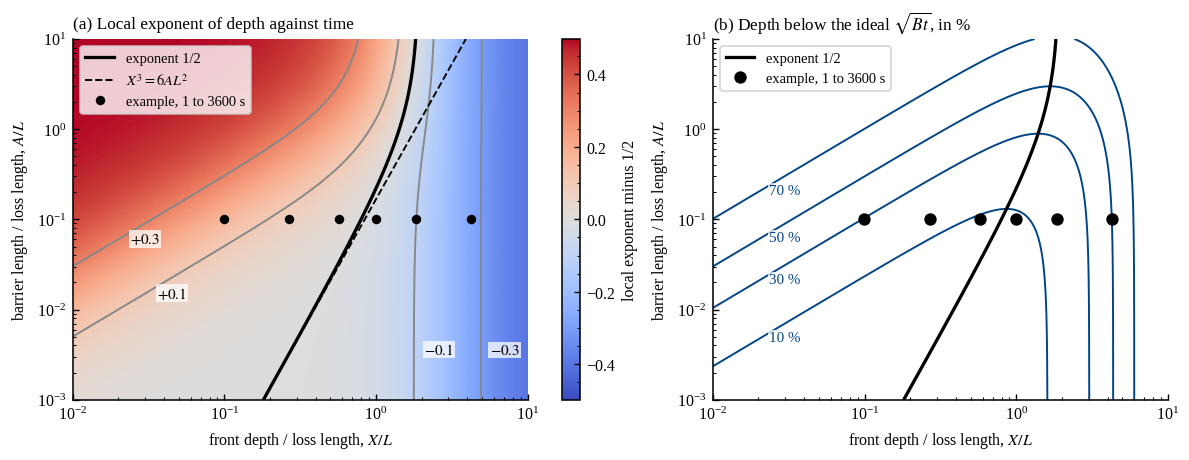

The authors conclude that radicals deplete their porous organosilicate film of methyl groups by the ideal law $X=\sqrt{Bt}$, because the local exponent is one half at the depth $X$ they measured. This doesn't follow from the figure. An exponent of one half places the film somewhere on the black curve, but not at a particular point on it.

The map is calculated for steady radical supply and a sharp front, with intact material impermeable to radicals. Two lengths enter: $A$, twice the diffusivity divided by the front's reaction speed, and $L$, the distance over which radicals are lost in depleted material. A slow front raises the exponent and loss lowers it, so the two can cancel. Their effects on depth cannot cancel, since both make the film shallower.

Panel (b) shows the consequence. With $A$ and $L$ constant, a film moves rightward along one horizontal row. The blue contours crest where they meet the black curve, so an exponent of one half marks the film's closest approach to the ideal depth. The row $A/L=1$ passes just above the crest of the 30 % contour, so even that closest approach reaches only about two thirds of the ideal depth.

What is needed is the exponent over a range of depths. On the logarithmic axis of panel (a), the horizontal gap between the $+0.1$ and $-0.1$ contours is a ratio of two depths, and it depends on $A/L$ alone. No value of $B$ is required.

Suppose the exponent is 0.6 at 30 nm and 0.4 at 120 nm. Find the row on which these contours lie a factor of four apart; its height gives $A/L$. The $-0.1$ contour crosses that row just below $X/L=2$, so $L$ is slightly above 60 nm, and $A$ follows. The same row in panel (b) then gives the smallest shortfall this film can have.

I ask the authors to report such a pair of depths, and evidence that the intact film keeps radicals out. If its pores are open, the reaction spreads through the volume and this map no longer applies.